# Finite length of a dirty weak link: first correction to the Kulik–Omelyanchuk current

## Premises and notation

A uniform one-dimensional wire of length $L$, normal resistance $R_N$ and diffusion constant $D$ joins two banks without barriers. Its mean free path is much shorter than $L$, so the Usadel equation applies. Wire and banks consist of the same weak-coupling superconductor. The banks are rigid: up to the ends of the wire they keep the bulk gap $\Delta$ and the phases $\mp\varphi/2$. The phase difference is fixed in $0\le\varphi<\pi$, the temperature obeys $k_BT\lesssim\Delta$, and $e>0$.

The assumption examined is $L\ll\xi$, with $\xi=\sqrt{\hbar D/\Delta}$. Its small parameter is

$$\varepsilon=\frac{L^2}{\xi^2}=\frac{\Delta}{E_{\rm Th}},\qquad E_{\rm Th}=\frac{\hbar D}{L^2}.$$

The Matsubara energies are $\omega=(2n+1)\pi k_BT$. Sums over them are written $\mathrm M[f]=2\pi k_BT\sum_{\omega>0}f$, which tends to $\int_0^\infty f\,d\omega$ as $T\to0$. Further,

$$s=\sin\frac\varphi2,\quad c=\cos\frac\varphi2,\quad E=\sqrt{\omega^2+\Delta^2},\quad \delta=\sqrt{\omega^2+\Delta^2c^2},\quad a=\arctan\frac{\Delta s}{\delta},$$

so that $\sin a=\Delta s/E$ and $\cos a=\delta/E$.

## Statement

**Short limit (KO-1).** For $\varepsilon\to0$ the supercurrent $I_0$ is given by

$$eI_0R_N=4\pi k_BT\sum_{\omega>0}\frac{\Delta c}{\delta}\arctan\frac{\Delta s}{\delta}\;\xrightarrow{\,T\to0\,}\;\pi\Delta\,c\,\operatorname{artanh}s. \tag{1}$$

At $T=0$ the maximum lies at $\varphi_m$ = 1.97, where $eI_0R_N/\Delta$ = 2.08, or 1.325 times $\pi/2$.

**First correction.** To first order in $\varepsilon$, with logarithms of $\varepsilon$ left unexpanded, the current is $I_0+I_1$, where

$$eI_1R_N=\varepsilon\Delta\left(P-\frac{dQ}{d\varphi}\right), \tag{2}$$

$$P=\sin\varphi\;\mathrm M\!\left[\frac1E\left(\frac{\tan a-a}{a^3}-\frac13\right)\right],\qquad Q=\sum_{k=1}^\infty\frac{2b_k^2J_k^2}{q_k^2\Lambda_k}. \tag{3}$$

Here $q_k=k\pi/2$, $b_k=c$ for odd $k$, $b_k=s$ for even $k$, and

$$J_k=\mathrm M\!\left[\frac{a^2}{E\,(q_k^2-a^2)}\right],\qquad \Lambda_k=\mathrm M\!\left[\frac1E-\frac1{\omega+2q_k^2E_{\rm Th}}\right]\xrightarrow{\,T\to0\,}\ln\frac{\pi^2k^2}{\varepsilon}. \tag{4}$$

The term $P$ comes from a pair potential that interpolates linearly between the banks. The term $Q$ comes from the self-consistent departure from that line.

## Proof

### Where the assumption enters

Let $u=2x/L$ run from $-1$ to $1$. A prime denotes $\partial_u$, and $\langle\cdots\rangle$ is the average over $u$. Collect the anomalous and normal Green functions in the unit vector $\mathbf n=(\operatorname{Re}F,\operatorname{Im}F,G)$. With the pair potential $\Psi(u)$ of the wire, define $\mathbf h=(\operatorname{Re}\Psi,\operatorname{Im}\Psi,\omega)$.

The Usadel free energy of the wire, counted from its value at $\varphi=0$, is $\hbar W/(2e^2R_N)$ with

$$W=\mathrm M\left\langle 2|\mathbf n'|^2+\frac1{E_{\rm Th}}\left(\frac{|\Psi|^2-\Delta^2}{E}+2E-2\,\mathbf h\cdot\mathbf n\right)\right\rangle. \tag{5}$$

The coupling constant has been eliminated through the bulk gap equation, and the frequency cutoff sent to infinity. Variation with respect to $\mathbf n$ and $\Psi$ gives the Usadel equation and the self-consistency condition,

$$2E_{\rm Th}\,\mathbf n\times\mathbf n''+\mathbf n\times\mathbf h=0,\qquad \mathrm M[F-\Psi/E]=0. \tag{6}$$

The current is $2e/\hbar$ times the phase derivative of the free energy, so $eIR_N=dW/d\varphi$ at the stationary point.

The assumption $L\ll\xi$ consists in dropping the $1/E_{\rm Th}$ term of (5), and with it $\mathbf n\times\mathbf h$ in (6). The vector $\mathbf n$ then moves at constant speed along the shorter great-circle arc between the bank values $(\Delta c,\mp\Delta s,\omega)/E$. This solution $\mathbf n_0$ has

$$F_0=\frac{\Delta c}{\delta}\cos au+i\sin au,\qquad G_0=\frac\omega\delta\cos au .$$

Since $|\mathbf n_0'|=a$, the free energy is $W_0=\mathrm M[2a^2]$. With $\partial a/\partial\varphi=\Delta c/(2\delta)$, its derivative is the sum in (1).

For $T=0$, write $a/\delta=\int_0^{\Delta s}dy/(\delta^2+y^2)$ and integrate over $\omega$ first. This gives $\int_0^\infty(a/\delta)\,d\omega=(\pi/2)\operatorname{artanh}s$ and hence the closed form in (1). Its maximum satisfies $s\operatorname{artanh}s=1$.

### Linear pair potential

Restore the dropped term and split the pair potential as

$$\Psi=\Psi_0+\eta,\qquad \Psi_0=\Delta(c+isu),\qquad \eta(\pm1)=0 .$$

First set $\eta=0$. Because $W_0$ is stationary, the first-order change of $W$ is the restored term evaluated on $\mathbf n_0$. The averages needed are

$$\langle|\Psi_0|^2\rangle-\Delta^2=-\tfrac23E^2\sin^2a,$$

$$\langle\mathbf h\cdot\mathbf n_0\rangle=E\,\langle\cos a\cos au+u\sin a\sin au\rangle=E\,\frac{\sin^2a}{a^2}.$$

They give

$$W_P=\frac2{E_{\rm Th}}\,\mathrm M\!\left[E\left(1-\frac{\sin^2a}{a^2}-\frac{\sin^2a}{3}\right)\right].$$

The round bracket starts as $a^4/15$, so the sum converges. Differentiation yields $dW_P/d\varphi=\varepsilon\Delta P$.

High frequencies do not spoil this expansion. The vector $\mathbf h/E$ traces the chord of the arc $\mathbf n_0$, so the part of $\mathbf h$ perpendicular to $\mathbf n_0$ is at most of order $Ea^2\sim\Delta^2/E$. It shifts $\mathbf n$ against a stiffness of order $E_{\rm Th}$ or more. The second-order term in $W$ is therefore at most of order $\mathrm M[\Delta^4/E^2]/E_{\rm Th}^2\sim\varepsilon^2\Delta$.

### Self-consistency

Expand $\eta$ in the functions $\chi_k=\sqrt2\sin q_k(u+1)$, which obey $\langle\chi_j\chi_k\rangle=\delta_{jk}$. A subscript $k$ denotes the coefficient of $\chi_k$.

To leading order, the part of (5) linear in $\eta$ is $-2\operatorname{Re}\langle\eta^*S\rangle/E_{\rm Th}$, with

$$S=\mathrm M[Y],\qquad Y=F_0-\Psi_0/E .$$

The function $Y$ vanishes at both ends and obeys $Y''=-a^2(Y+\Psi_0/E)$. Projection on $\chi_k$ gives

$$Y_k=\frac{a^2}{q_k^2-a^2}\,\frac{\Psi_{0,k}}{E},$$

where the denominator is positive because $a<\pi/2$. The coefficient $\Psi_{0,k}$ equals $\sqrt2\,\Delta c/q_k$ for odd $k$ and $-i\sqrt2\,\Delta s/q_k$ for even $k$. Hence $|S_k|^2=2\Delta^2b_k^2J_k^2/q_k^2$.

The part quadratic in $\eta$ includes the response of $F$. For $\omega\gg\Delta$ the Usadel equation is linear, $-2E_{\rm Th}F''+\omega F=\Psi$, so $\eta_k$ adds $\eta_k/(\omega+2q_k^2E_{\rm Th})$ to $F_k$. At $\omega\sim\Delta$ the response is of order $\eta_k/E_{\rm Th}$. These frequencies contribute at relative order $\varepsilon$, so the linear form may be used throughout the sum. Adding the explicit $|\eta|^2/E$ term of (5) produces the kernel $\Lambda_k$ of (4):

$$W_Q=\frac1{E_{\rm Th}}\sum_k\left(\Lambda_k|\eta_k|^2-2\operatorname{Re}\eta_k^*S_k\right).$$

The minimum lies at $\eta_k=S_k/\Lambda_k$ and equals $-\varepsilon\Delta Q$. Differentiating $W_P+W_Q$ with respect to $\varphi$ proves (2).

## Consequences

Since $\tan a>a+a^3/3$ for $0<a<\pi/2$, the term $P$ is positive for $0<\varphi<\pi$. Since $I_0$ is stationary at $\varphi_m$, the first-order shift of the critical current is $I_1(\varphi_m)$.

For small $\varphi$ at $T=0$, use $a\simeq\Delta s/E$ and $\mathrm M[\Delta^2/E^3]=1$. Then $P\simeq\varphi^3/30$ and $J_k\simeq s^2/q_k^2$, and

$$\frac{eIR_N}{\Delta}=\frac\pi2\varphi-\left(\frac\pi{24}-\varepsilon C\right)\varphi^3+\dots,\qquad C=\frac1{30}-\sum_{k\ \rm odd}\frac1{2q_k^6\Lambda_k}. \tag{7}$$

At this order the slope of $IR_N$ at $\varphi=0$ is unchanged, and the length first enters the cubic term.

## Size in a model aluminium nanobridge

Take a variable-thickness aluminium bridge with $L$ = 50 nm at $T$ = 50 mK, and model its thick banks as rigid. The gap $\Delta$ = 0.18 meV and the diffusion constant $D$ = 40 cm²/s are assumed, so the results are those of the model. They give $\xi$ = 121 nm, $E_{\rm Th}$ = 1.05 meV and $\varepsilon$ = 0.171.

The ratio $k_BT/\Delta$ is 0.0239. At $\varphi_m$, the sums for $I_0$, $P$, $J_1$ and $\Lambda_1$ at this temperature differ from their $T\to0$ integrals by a relative amount below 0.0001. The values below use the integrals and the modes $k\le4$; the terms of $Q$ fall as $1/(k^6\Lambda_k)$.

| Quantity at $\varphi_m$ | Value |
|---|---|
| $\Lambda_1$ | 4.06 |
| $J_1$ | 0.477 |
| $P$ | 0.145 |
| $dQ/d\varphi$ | 0.0147 |
| $eI_1R_N/\Delta$ | 0.0222 |

The finite length raises $eI_cR_N$, with $I_c$ the critical current, from the KO-1 value of 0.3748 meV to 0.3788 meV, that is, by 1.1 %. Self-consistency cancels 10 % of the increase that the linear pair potential would give. The relative correction to $I_cR_N$ is 0.062 times $\varepsilon$, less than a tenth of the expansion parameter. In (7), $C$ = 0.0251, and the magnitude of the cubic coefficient falls by 3.3 %.

How much does the critical current change for a shorter or longer bridge? The plot shows the relative correction $I_1/I_0$ and its two parts in (2) against $\varepsilon$, at $T=0$ and $\varphi_m$ = 1.97, with the model bridge marked at $\varepsilon$ = 0.171. The linear pair potential raises $I_cR_N$ in proportion to $\varepsilon$, and self-consistency takes back a small share of this gain, a share that grows only slowly with $\varepsilon$ through the logarithms $\Lambda_k$.

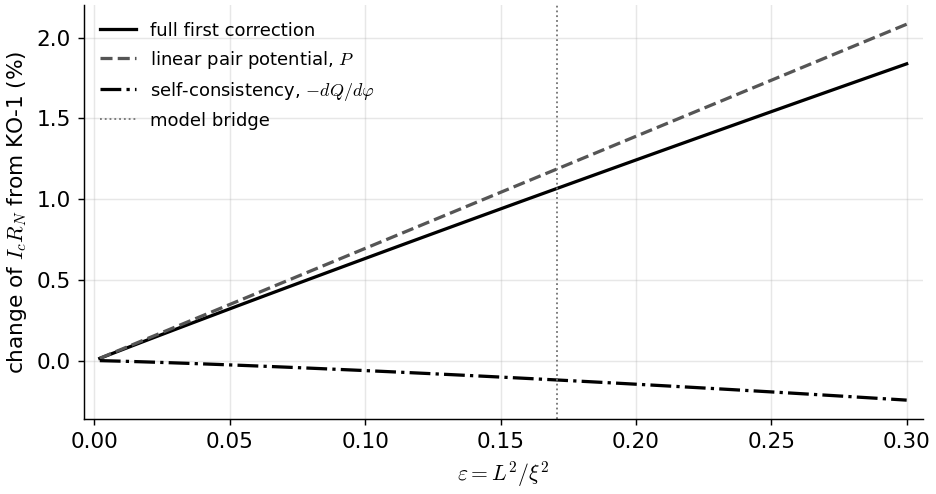

